A crystalline film is grown at 0.1 nm/s on a substrate with a misfit of 0.01. Dislocations relieve part of this strain, and they multiply as they glide. In the model used here, the relieved strain $\gamma$ plus a seed $\gamma_0$, which stands for the dislocations present at the start, grows at a rate proportional to $e^2(\gamma+\gamma_0)$. The excess strain $e$ is the misfit minus $\gamma$ and minus the strain that the film would keep in equilibrium. The rate constant and the seeds are illustrative, not fitted to a material.

The map gives the growth rate at every point, and the thick curve is the integrated history of one film. For a second film, with a seed ten times smaller, only the starting point is drawn.

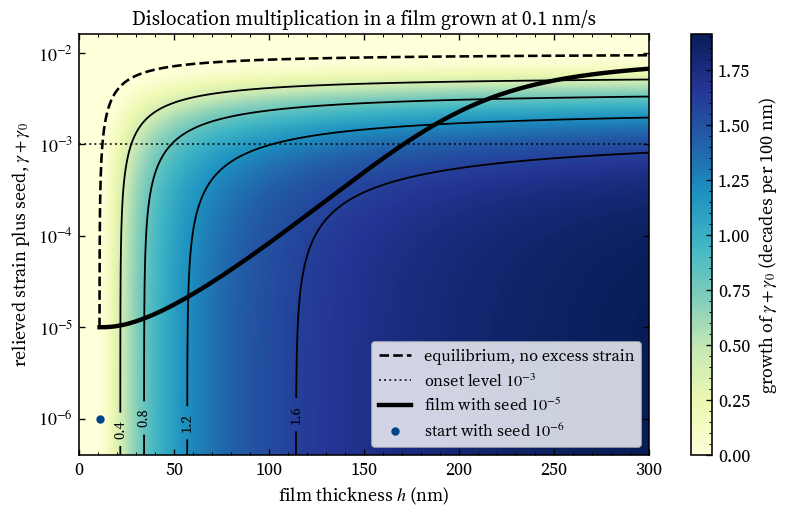

**Problem.** (a) At what thickness does the second film reach the dotted onset level? (b) How small must the seed be for onset to wait until 300 nm?

**Step 1: Split the growth into two parts.** Follow any contour up from the bottom edge. It runs vertically at first, so there the rate depends on thickness alone. Call this low-strain rate $G(h)$. Higher up the contours bend to the right, because relieved strain has begun to reduce the drive. The decades climbed between the start $h_c$ and onset are therefore

$$\text{decades climbed}=\int_{h_c}^{h_\text{onset}} G\,dh-T,$$

where $T$ is the growth lost to this braking.

**Step 2: Compare the losses.** At the thicknesses that matter, $e$ is about 0.009 while $\gamma$ is still negligible. At a relieved strain of $10^{-4}$ the rate has fallen to $(8.9/9)^2\approx0.98$ of $G$; at $10^{-3}$ it has fallen to $(8/9)^2\approx0.79$. Nearly all of $T$ is thus lost in the last decade below the dotted line. Both films must climb that decade, so $T$ is almost the same for both.

**Step 3: Subtract.** The first film climbs two decades to onset, the second three. Both start at the same thickness. With onsets at $h_1$ and $h_2$, the difference is

$$\int_{h_1}^{h_2}G\,dh=1\ \text{decade}.$$

The early growth, where the thick curve is almost flat, has cancelled along with $T$. No integration from the start is needed.

**Step 4: Read the map.** Take $h_1$ from the crossing of the thick curve and the dotted line. For $G$, read the colour over the next 50 nm or so to the right of $h_1$, but low on the map, just above the legend box. The colour bar gives about 1.8 decades per 100 nm. The colour near the dotted line would count the braking twice, since $T$ has already been dealt with. Hence

$$h_2-h_1\approx\frac{100\ \text{nm}}{1.8}\approx56\ \text{nm}.$$

Added to your $h_1$, this should land a little short of 230 nm. Direct integration for the smaller seed gives 226 nm.

At 0.1 nm/s, the cleaner start buys about 560 s of further growth. Removing nine tenths of the initial dislocations adds a fixed slice of thickness; it does not multiply the onset thickness by ten.

**Step 5: Run the argument backwards.** For part (b), measure the distance from $h_1$ to the right edge of the map. Over this longer stretch the low-strain colour averages about 1.85 decades per 100 nm. Distance times rate gives about 2.4 decades, the amount by which the seed must lie below that of the first film:

$$\gamma_0\approx10^{-5}\times10^{-2.4}\approx4\times10^{-8}.$$

This answer relies on the model's assumption that new dislocations come only from existing ones. In so clean a film, fresh nucleation could supply the missing seed and bring onset forward. The estimate is then the cleanliness needed if multiplication is the only source.